GLASS-TRANSITION SLOPE AT SMALL MODIFIER CONTENT

Problem

A chalcogenide host A, whose atoms each have r bonds, receives a modifier B, whose atoms each have r′ bonds, with r′ ≠ r. The atomic fraction of B is x. The network grows by random formation of bonds, and modifier atoms do not bond to one another.

(a) Find the composition of the newly bonded pairs.
(b) Find Tg(x) from the condition that bonding leaves the composition unchanged.
(c) Show that dTg/dx at x = 0 equals Tg0/ln(r′/r), where Tg0 is the glass-transition temperature of the host.
(d) Show what the exclusion of B–B bonds contributes to this result.
(e) Evaluate the slope for a model of germanium in polymeric sulfur.

Premises and conventions

P1. Agglomeration is described by its elementary step, in which two atoms join by one bond. The two atoms are drawn independently from a liquid of composition x, so each is B with probability x and A with probability 1 − x.

P2. A pair of species i and j has a statistical weight equal to the product of three factors: the probability of drawing the two species, the number of ways to choose one free valence on each atom, and the Boltzmann factor exp(−E_ij/kT). Here k is the Boltzmann constant and T the absolute temperature. A larger E_ij makes the bond less probable. The energies E_ij do not depend on T or x.

P3. B–B bonds are excluded, so their weight is zero.

P4. Tg(x) is the temperature at which the atomic fraction of B in the bonded pairs equals x. The host value Tg0 is the limit of Tg(x) as x → 0 from above.

Abbreviations: Δ = E_AB − E_AA and L = ln(r′/r). Since r′ ≠ r, L is not zero.

(a) Composition of the bonded pairs

An A–A pair is drawn with probability (1 − x)², and its valences can be chosen in r² ways. A mixed pair can be drawn in two orders, A then B or B then A, each with probability x(1 − x), and its valences can be chosen in r r′ ways. The weights are therefore

W_AA = r² (1 − x)² exp(−E_AA/kT),
W_AB = 2 r r′ x(1 − x) exp(−E_AB/kT),
W_BB = 0.

The probability of a mixed pair is W_AB/(W_AA + W_AB). One of the two atoms in a mixed pair is B, and an A–A pair contains no B. The atomic fraction of B among the bonded atoms is thus

y = (1/2) W_AB/(W_AA + W_AB).

Divide numerator and denominator by r²(1 − x) exp(−E_AA/kT) and define

a(T) = (r′/r) exp(−Δ/kT).

This gives

y = a x/(1 − x + 2a x).   (1)

(b) The stationary condition

Subtract x from equation (1) and use a common denominator:

y − x = x [a(1 − 2x) − (1 − x)]/(1 − x + 2a x).   (2)

At x = 0 the right side vanishes at every temperature, because a pure host cannot change its composition. The host temperature therefore follows from the limit named in P4. For 0 < x < 1/2 the factor x is nonzero and the denominator is positive, so y = x requires the bracket to vanish:

a(Tg) = (1 − x)/(1 − 2x).   (3)

As x → 0 the right side tends to 1. With P4,

(r′/r) exp(−Δ/kTg0) = 1, hence Δ = k Tg0 L.   (4)

The host temperature thus fixes the energy difference. A modifier with r′ > r has Δ > 0: its larger number of valences is balanced by a less favourable Boltzmann factor. For r′ < r the signs are reversed.

Insert (4) into the definition of a and take the logarithm of (3):

L − L Tg0/Tg = g(x), with g(x) = ln[(1 − x)/(1 − 2x)].

Solving for Tg gives

Tg(x) = Tg0 L/[L − g(x)].   (5)

For 0 < x < 1/2, g(x) is positive. If r′ < r, then L is negative, and numerator and denominator in (5) have the same sign throughout this interval. If r′ > r, a positive temperature requires g(x) < L, that is

r(1 − x) < r′(1 − 2x), or x < (r′ − r)/(2r′ − r).

Both cases include an interval that begins at x = 0, so the initial slope is defined.

(c) The initial slope

Differentiate g:

g′(x) = −1/(1 − x) + 2/(1 − 2x).

Hence g(0) = 0 and g′(0) = 1. Differentiating (5) gives

dTg/dx = Tg0 L g′(x)/[L − g(x)]².

At x = 0 this becomes Tg0 L/L², so

(dTg/dx) at x = 0 = Tg0/ln(r′/r).   (6)

This is the required result. The energy difference has been eliminated through (4), leaving the host temperature and the two coordinations. The slope is positive for r′ > r and negative for r′ < r.

The next term follows from g(x) = x + (3/2)x² + … and the expansion of (5):

Tg(x)/Tg0 = 1 + x/L + [3/(2L) + 1/L²] x² + …   (7)

(d) The contribution of P3

Replace P3 by a finite energy E_BB. The additional weight is

W_BB = r′² x² exp(−E_BB/kT).

Both atoms of a B–B pair are B, so the atomic fraction of B becomes

y = [(1/2) W_AB + W_BB]/(W_AA + W_AB + W_BB).

Define b(T) = (r′/r)² exp[−(E_BB − E_AA)/kT]. Dividing all weights by r² exp(−E_AA/kT) and subtracting x gives

y − x = x(1 − x)[a(1 − 2x) + b x − (1 − x)]/[(1 − x)² + 2a x(1 − x) + b x²].

For 0 < x < 1 the stationary condition is therefore

a(1 − 2x) + b x = 1 − x.   (8)

Its limit x → 0 is again a(Tg0) = 1, so (4) still holds. Differentiate (8) along the solution Tg(x) and set x = 0:

(da/dT)(dTg/dx) − 2 + b(Tg0) = −1.

From the definition of a and from (4), da/dT at Tg0 is Δ/(k Tg0²) = L/Tg0. This derivative is nonzero, so the implicit function theorem provides a differentiable solution near x = 0. Its slope is

(dTg/dx) at x = 0 = [1 − b(Tg0)] Tg0/ln(r′/r).   (9)

Using (4) to replace (r′/r)² by exp(2Δ/kTg0),

b(Tg0) = exp[−(E_AA + E_BB − 2E_AB)/kTg0].

Excluding B–B bonds means b = 0, and (9) becomes (6). If instead the energies satisfy E_AA + E_BB = 2E_AB, then b(Tg0) = 1 and the initial slope is zero. Random drawing of atoms therefore does not by itself give (6); premise P3 is also needed.

(e) Numerical illustration: germanium in polymeric sulfur

Take a model network in which sulfur is the host and germanium the modifier. The assumed coordinations are r = 2 for sulfur and r′ = 4 for germanium. The assumed glass-transition temperature of the polymeric host is Tg0 = 250 K. The results below belong to this model.

The logarithm is L = ln(r′/r) = 0.693. Equation (6) gives

(dTg/dx) at x = 0 = 361 K per unit atomic fraction,

which is 3.61 K per atomic percent of germanium.

From (4), the corresponding energy difference is

Δ = k Tg0 L = 14.9 meV.

For a germanium fraction x = 0.02, the initial slope predicts

Tg ≈ Tg0 + x Tg0/L = 257.21 K.

The full stationary solution (5) gives

Tg = 257.66 K.

The difference between the two is 0.45 K. The full solution lies higher, in agreement with the positive quadratic coefficient in (7) for L > 0.

The plot below compares the full solution (5) with the initial slope and with the expansion (7) through x², for r = 2, r′ = 4 and Tg0 = 250 K. All three curves leave the host value with the same slope. The full solution then bends upward, and the quadratic term follows it further than the straight line does before it too falls below.

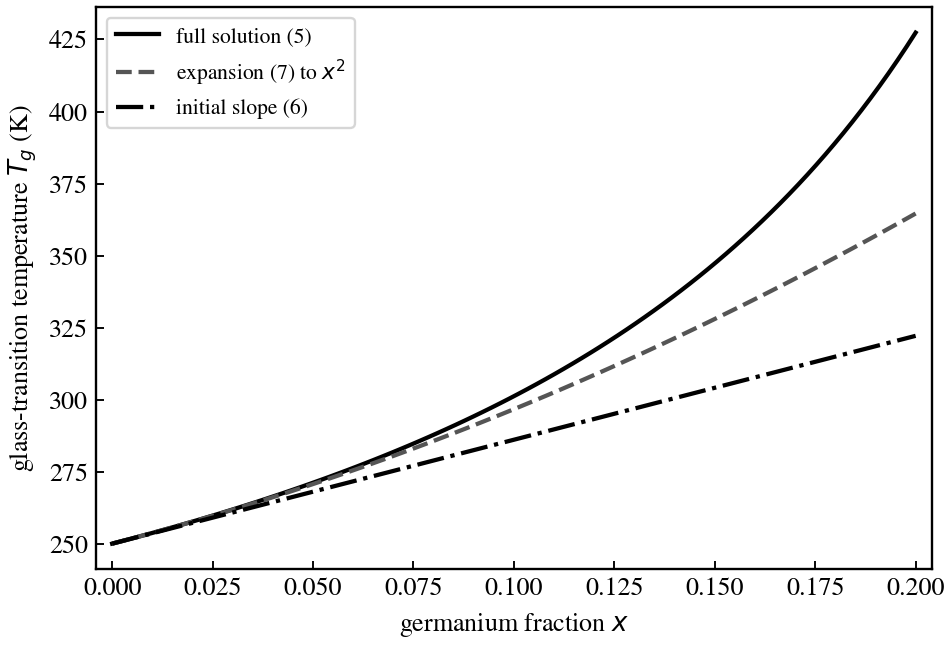

Answer: the initial slope is Tg0/ln(r′/r), which for the model network is 361 K per unit atomic fraction of germanium.